# Switching time of a uniaxial Co/Pt nanodot in a reversed axial field

## Premises and conventions

I want the time that the magnetisation of a circular multilayer dot needs to turn from one polar angle to another, after a field has been applied against it along the easy axis. I work in SI units and use these premises.

1. The dot is uniformly magnetised at all times. Its magnetisation is $M_s\mathbf m$ with constant $M_s$ and $|\mathbf m|=1$, so the state is one point on the unit sphere.
2. The axis of the dot is the $z$ axis, and it is also the axis of the uniaxial anisotropy. I measure the polar angle $\theta$ from $+z$ and the azimuth $\varphi$ around it, so that $m_z=\cos\theta$.
3. The anisotropy energy density, averaged over the multilayer, is $K_u\sin^2\theta$.
4. The shape enters through the volume-averaged demagnetising factors $N_z$ along the axis and $N_\perp$ in any direction across it. They obey $N_z+2N_\perp=1$.
5. From $t=0$ on, the applied field is $-H\hat{\mathbf z}$ with constant $H>0$. The initial state has $m_z$ near $+1$, so the field opposes the magnetisation.
6. There is no thermal noise and no current-induced torque during the motion.
7. The motion follows the Gilbert equation with damping $\alpha>0$ and $\gamma>0$:

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Here $\gamma=g\mu_B/\hbar$ is the magnitude of the gyromagnetic ratio, in rad s$^{-1}$ T$^{-1}$.

The start and end angles are $a$ and $b$, with $0<a<b<\pi$. The anisotropy field $H_k$, defined in the next section, is positive, and I take $H>H_k$.

## The effective field

I first collect the energy density. The field term is $-\mu_0M_s\mathbf m\cdot(-H\hat{\mathbf z})=+\mu_0M_sHm_z$, and the shape term is half of $\mu_0M_s^2$ times the quadratic form of the demagnetising factors. With $m_x^2+m_y^2=1-m_z^2$,

$$w=K_u(1-m_z^2)+\tfrac12\mu_0M_s^2\left[N_zm_z^2+N_\perp(1-m_z^2)\right]+\mu_0M_sHm_z .$$

The effective field is $\mathbf H_{\rm eff}=-(\mu_0M_s)^{-1}\,\partial w/\partial\mathbf m$. Replacing $m_x^2+m_y^2$ by $1-m_z^2$ changes this derivative by a vector parallel to $\mathbf m$. Such a vector drops out of $\mathbf m\times\mathbf H_{\rm eff}$, so the replacement leaves the motion unchanged. Since $w$ now depends on $m_z$ alone, the field lies along $z$:

$$\mathbf H_{\rm eff}=h\,\hat{\mathbf z},\qquad h=H_km_z-H,$$

$$H_k=\frac{2K_u}{\mu_0M_s}-(N_z-N_\perp)M_s .$$

The anisotropy and the shape therefore act through the single number $H_k$. The trace condition gives $N_\perp=(1-N_z)/2$, so one demagnetising factor is enough to evaluate it.

## Solving the Gilbert equation for the velocity

The Gilbert equation has $\dot{\mathbf m}$ on both sides. To isolate it, I take the cross product of $\mathbf m$ with the whole equation:

$$\mathbf m\times\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times(\mathbf m\times\mathbf H_{\rm eff})+\alpha\,\mathbf m\times(\mathbf m\times\dot{\mathbf m}).$$

The double product in the last term is $\mathbf m(\mathbf m\cdot\dot{\mathbf m})-\dot{\mathbf m}(\mathbf m\cdot\mathbf m)$. Because $|\mathbf m|=1$, the first scalar product is zero and the second is one. The last term is thus $-\alpha\dot{\mathbf m}$. I put the result back into the Gilbert equation:

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff}-\alpha\gamma\mu_0\,\mathbf m\times(\mathbf m\times\mathbf H_{\rm eff})-\alpha^2\dot{\mathbf m}.$$

Moving the last term to the left gives the explicit form

$$(1+\alpha^2)\,\dot{\mathbf m}=-\gamma\mu_0\left[\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times(\mathbf m\times\mathbf H_{\rm eff})\right].$$

This is where the factor $1+\alpha^2$ in the switching time comes from.

## An equation for the polar angle alone

I take the $z$ component. The vector $\mathbf m\times h\hat{\mathbf z}$ is perpendicular to $z$ and contributes nothing. For the double product,

$$\left[\mathbf m\times(\mathbf m\times h\hat{\mathbf z})\right]_z=\left[\mathbf m\,(hm_z)-h\hat{\mathbf z}\right]_z=-h(1-m_z^2).$$

Hence

$$\dot m_z=\frac{\alpha\gamma\mu_0}{1+\alpha^2}\,(H_km_z-H)(1-m_z^2).$$

With $m_z=\cos\theta$ I have $\dot m_z=-\sin\theta\,\dot\theta$ and $1-m_z^2=\sin^2\theta$. Dividing by $-\sin\theta$, which is nonzero between the poles, yields

$$\dot\theta=\frac{\alpha\gamma\mu_0}{1+\alpha^2}\,(H-H_k\cos\theta)\sin\theta .$$

The azimuth has dropped out. This follows from the axial symmetry of $w$, and it reduces the two-dimensional motion on the sphere to one first-order equation.

Next I check that the angle really travels from $a$ to $b$. Since $\cos\theta\le1$ and $H_k>0$,

$$H-H_k\cos\theta\ge H-H_k>0 .$$

On the closed interval $[a,b]$ the factor $\sin\theta$ is also positive. The continuous function $\dot\theta(\theta)$ then has a positive minimum there, so $\theta$ rises steadily and reaches $b$ in a finite time. I may therefore use $\theta$ as the integration variable in place of $t$:

$$t=\frac{1+\alpha^2}{\alpha\gamma\mu_0}\,J,\qquad J=\int_a^b\frac{d\theta}{\sin\theta\,(H-H_k\cos\theta)} .$$

## Doing the integral

I substitute $u=\cos\theta$. Then $d\theta=-du/\sin\theta$, and the extra $\sin\theta$ combines with the one in the denominator to $1-u^2$. Reversing the limits absorbs the minus sign:

$$J=\int_{\cos b}^{\cos a}\frac{du}{(1-u)(1+u)(H-H_ku)} .$$

The three factors are distinct, so I write

$$\frac{1}{(1-u)(1+u)(H-H_ku)}=\frac{A}{1-u}+\frac{B}{1+u}+\frac{C}{H-H_ku}.$$

Each coefficient follows by multiplying with its denominator and setting $u$ to the zero of that denominator:

- $u=1$ gives $A=\dfrac{1}{2(H-H_k)}$.
- $u=-1$ gives $B=\dfrac{1}{2(H+H_k)}$.
- $u=H/H_k$ gives $C=\dfrac{1}{1-H^2/H_k^2}=-\dfrac{H_k^2}{H^2-H_k^2}$.

The antiderivatives of the three terms are $-A\ln(1-u)$, $B\ln(1+u)$ and $-(C/H_k)\ln(H-H_ku)$. All three arguments are positive on the integration interval. I multiply the sum by $H^2-H_k^2=(H-H_k)(H+H_k)$ and call it $P(u)$:

$$P(u)=-\frac{H+H_k}{2}\ln(1-u)+\frac{H-H_k}{2}\ln(1+u)+H_k\ln(H-H_ku).$$

Thus $(H^2-H_k^2)J=P(\cos a)-P(\cos b)$.

## Collecting the logarithms

I sort $P$ by its coefficients $H$ and $H_k$:

$$P(u)=\frac H2\ln\frac{1+u}{1-u}-\frac{H_k}{2}\ln(1-u^2)+H_k\ln(H-H_ku).$$

The half-angle formulas $1-\cos\theta=2\sin^2(\theta/2)$ and $1+\cos\theta=2\cos^2(\theta/2)$ give

$$\frac12\ln\frac{1+\cos\theta}{1-\cos\theta}=-\ln\tan\frac\theta2,\qquad \frac12\ln(1-\cos^2\theta)=\ln\sin\theta .$$

No absolute values are needed, because $\tan(\theta/2)$ and $\sin\theta$ are positive for $0<\theta<\pi$. Therefore

$$P(\cos\theta)=-H\ln\tan\frac\theta2-H_k\ln\sin\theta+H_k\ln(H-H_k\cos\theta).$$

Taking the value at $a$ minus the value at $b$ and restoring the prefactor, I obtain the switching time:

$$\boxed{\begin{aligned}t=\frac{1+\alpha^2}{\alpha\gamma\mu_0(H^2-H_k^2)}\Bigg\{&H\ln\frac{\tan(b/2)}{\tan(a/2)}\\&+H_k\ln\frac{\sin b\,(H-H_k\cos a)}{\sin a\,(H-H_k\cos b)}\Bigg\}\end{aligned}}$$

The braces have the unit of a field and the denominator contains the square of a field. One field remains below the line, and $1/(\gamma\mu_0H)$ is a time, as required.

## Checking by differentiation

I differentiate the braces with respect to the upper angle, which I rename $\theta$. The three contributions are

$$\frac{H}{\sin\theta}+\frac{H_k\cos\theta}{\sin\theta}-\frac{H_k^2\sin\theta}{H-H_k\cos\theta}.$$

Over the common denominator $\sin\theta\,(H-H_k\cos\theta)$ the numerator is

$$(H+H_k\cos\theta)(H-H_k\cos\theta)-H_k^2\sin^2\theta=H^2-H_k^2 .$$

Division by $H^2-H_k^2$ returns the integrand of $J$. At $b=a$ both logarithms vanish, so the constant of integration is right as well.

## What the formula says

**Dependence on the starting angle.** I let $a\to0$ at fixed $b$. Then $\tan(a/2)$ approaches $a/2$ in ratio, $\sin a$ approaches $a$, and $H-H_k\cos a$ tends to $H-H_k$. The braces become, up to terms that vanish with $a$,

$$H\ln\frac{2\tan(b/2)}{a}+H_k\ln\frac{\sin b\,(H-H_k)}{a\,(H-H_k\cos b)} .$$

The coefficient of $\ln(1/a)$ is $H+H_k$, which cancels one factor of $H^2-H_k^2$. A smaller starting angle thus costs time at the rate

$$\frac{dt}{d\ln(1/a)}\to\tau,\qquad \tau=\frac{1+\alpha^2}{\alpha\gamma\mu_0(H-H_k)} .$$

The same $\tau$ appears when I linearise the equation of motion near $\theta=0$: there $\dot\theta=\theta/\tau$, which is exponential growth out of the unstable pole. At $a=0$ the torque vanishes and the time diverges, so a nonzero starting angle is an essential input.

**Dependence on damping.** At fixed $\gamma$, $H$, $H_k$, $a$ and $b$, the damping enters through the factor $(1+\alpha^2)/\alpha$. Since

$$\frac{1+\alpha^2}{\alpha}-2=\frac{(1-\alpha)^2}{\alpha}\ge0,$$

the shortest time belongs to $\alpha=1$. Below that value, more damping makes the reversal faster. Above it, more damping makes the reversal slower.

**The threshold field.** The denominator $H^2-H_k^2$ vanishes at $H=H_k$, but for $a>0$ the time stays finite. On $[a,b]$ the integrand of $J$ converges uniformly as $H\to H_k$ from above, so I may set $H=H_k$ under the integral:

$$J\to\frac1{H_k}\int_{\cos b}^{\cos a}\frac{du}{(1-u)^2(1+u)} .$$

An antiderivative of the last integrand is

$$\frac14\ln\frac{1+u}{1-u}+\frac1{2(1-u)},$$

since its derivative is $\dfrac{1}{2(1-u)(1+u)}+\dfrac{1}{2(1-u)^2}$, whose sum is the integrand. The limiting time is

$$t\to\frac{1+\alpha^2}{2\alpha\gamma\mu_0H_k}\left\{\ln\frac{\tan(b/2)}{\tan(a/2)}+\frac1{1-\cos a}-\frac1{1-\cos b}\right\}.$$

For small $a$ the second term grows as $2/a^2$. At threshold the cost of a small starting angle is therefore a power law, while above threshold it is a logarithm.

**Turns made on the way.** The double-product term lies in the plane of $\mathbf m$ and $\hat{\mathbf z}$, so it does not change the azimuth. The term $-\gamma\mu_0\,\mathbf m\times h\hat{\mathbf z}$ has the azimuthal component $\gamma\mu_0h\sin\theta$, and the velocity component in that direction is $\sin\theta\,\dot\varphi$. This gives

$$\dot\varphi=-\frac{\gamma\mu_0}{1+\alpha^2}(H-H_k\cos\theta).$$

Dividing by $\dot\theta$ cancels the field factor:

$$\frac{d\varphi}{d\theta}=-\frac{1}{\alpha\sin\theta},\qquad n=\frac{|\Delta\varphi|}{2\pi}=\frac{1}{2\pi\alpha}\ln\frac{\tan(b/2)}{\tan(a/2)} .$$

The number of turns $n$ depends on the damping and the two angles. The fields set how quickly the path is run through, while its shape on the sphere does not depend on them.

**Symmetric end points.** For $b=\pi-a$ with $a<\pi/2$, I have $\sin b=\sin a$, $\cos b=-\cos a$ and $\tan(b/2)=\cot(a/2)$. The result shortens to

$$t=\frac{1+\alpha^2}{\alpha\gamma\mu_0(H^2-H_k^2)}\left\{2H\ln\cot\frac a2+H_k\ln\frac{H-H_k\cos a}{H+H_k\cos a}\right\}.$$

The part up to the equator, $b=\pi/2$, is

$$t_{1}=\frac{1+\alpha^2}{\alpha\gamma\mu_0(H^2-H_k^2)}\left\{H\ln\cot\frac a2+H_k\ln\frac{H-H_k\cos a}{H\sin a}\right\}.$$

For each angle $\theta<\pi/2$, the mirror angle $\pi-\theta$ has the same sine but the larger factor $H+H_k\cos\theta$. The dot thus moves faster at the mirror angle, and $t_1$ is more than half of $t$.

## Illustration: a model Co/Pt multilayer nanodot

I treat a model dot with averaged parameters for the whole stack. The assumed values are $M_s$ = 6 × 10⁵ A/m, $K_u$ = 4 × 10⁵ J/m³, $N_z$ = 0.8, $\alpha$ = 0.1 and $g$ = 2. The reversed field is given as $\mu_0H$ = 1 T. I start at $a$ = 5° and stop at $b$ = 175°, which are symmetric end points.

**Anisotropy field.** The trace condition gives $N_\perp$ = 0.10. The crystalline and interfacial part contributes $2K_u/M_s$ = 1.33 T to $\mu_0H_k$, and the shape part takes away $\mu_0(N_z-N_\perp)M_s$ = 0.528 T. What remains is

$\mu_0H_k$ = 0.806 T.

The applied field is larger, so the condition $H>H_k$ holds.

**Prefactor.** With $\gamma$ = 1.76 × 10¹¹ rad s$^{-1}$ T$^{-1}$, and with both fields expressed as $\mu_0H$ and $\mu_0H_k$ in tesla, the prefactor is

$(1+\alpha^2)/\{\alpha\gamma[(\mu_0H)^2-(\mu_0H_k)^2]\}$ = 0.164 ns/T.

**Braces.** In the same units the first term is 6.26 T and the second is −1.78 T. The second is negative, and their sum is 4.48 T.

**Switching time.** The product is

$t$ = 0.733 ns.

Direct numerical quadrature of the integral $J$ with the same inputs gives 0.733 ns, in agreement with the closed form.

The magnetisation crosses the equator after $t_1$ = 0.620 ns, which is 84.6 % of the total time. On the full path it makes $n$ = 9.97 turns around the axis. These numbers belong to the model dot with the assumed parameters above.

The closed form for the switching time is plotted here against the applied field, from just above $\mu_0H_k$ upwards, for three starting angles $a$. The end angle $b$ = 175° and the material parameters of the model dot are held fixed. The time falls as the field rises, and the choice of starting angle changes it by a much larger factor just above $\mu_0H_k$ than at the high-field end.

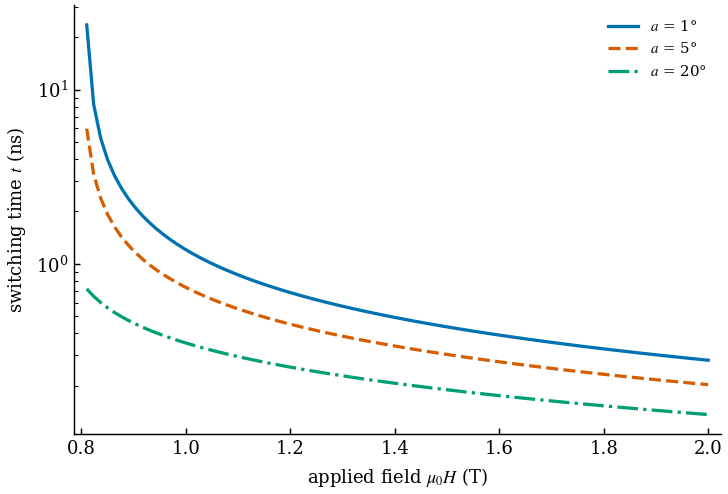

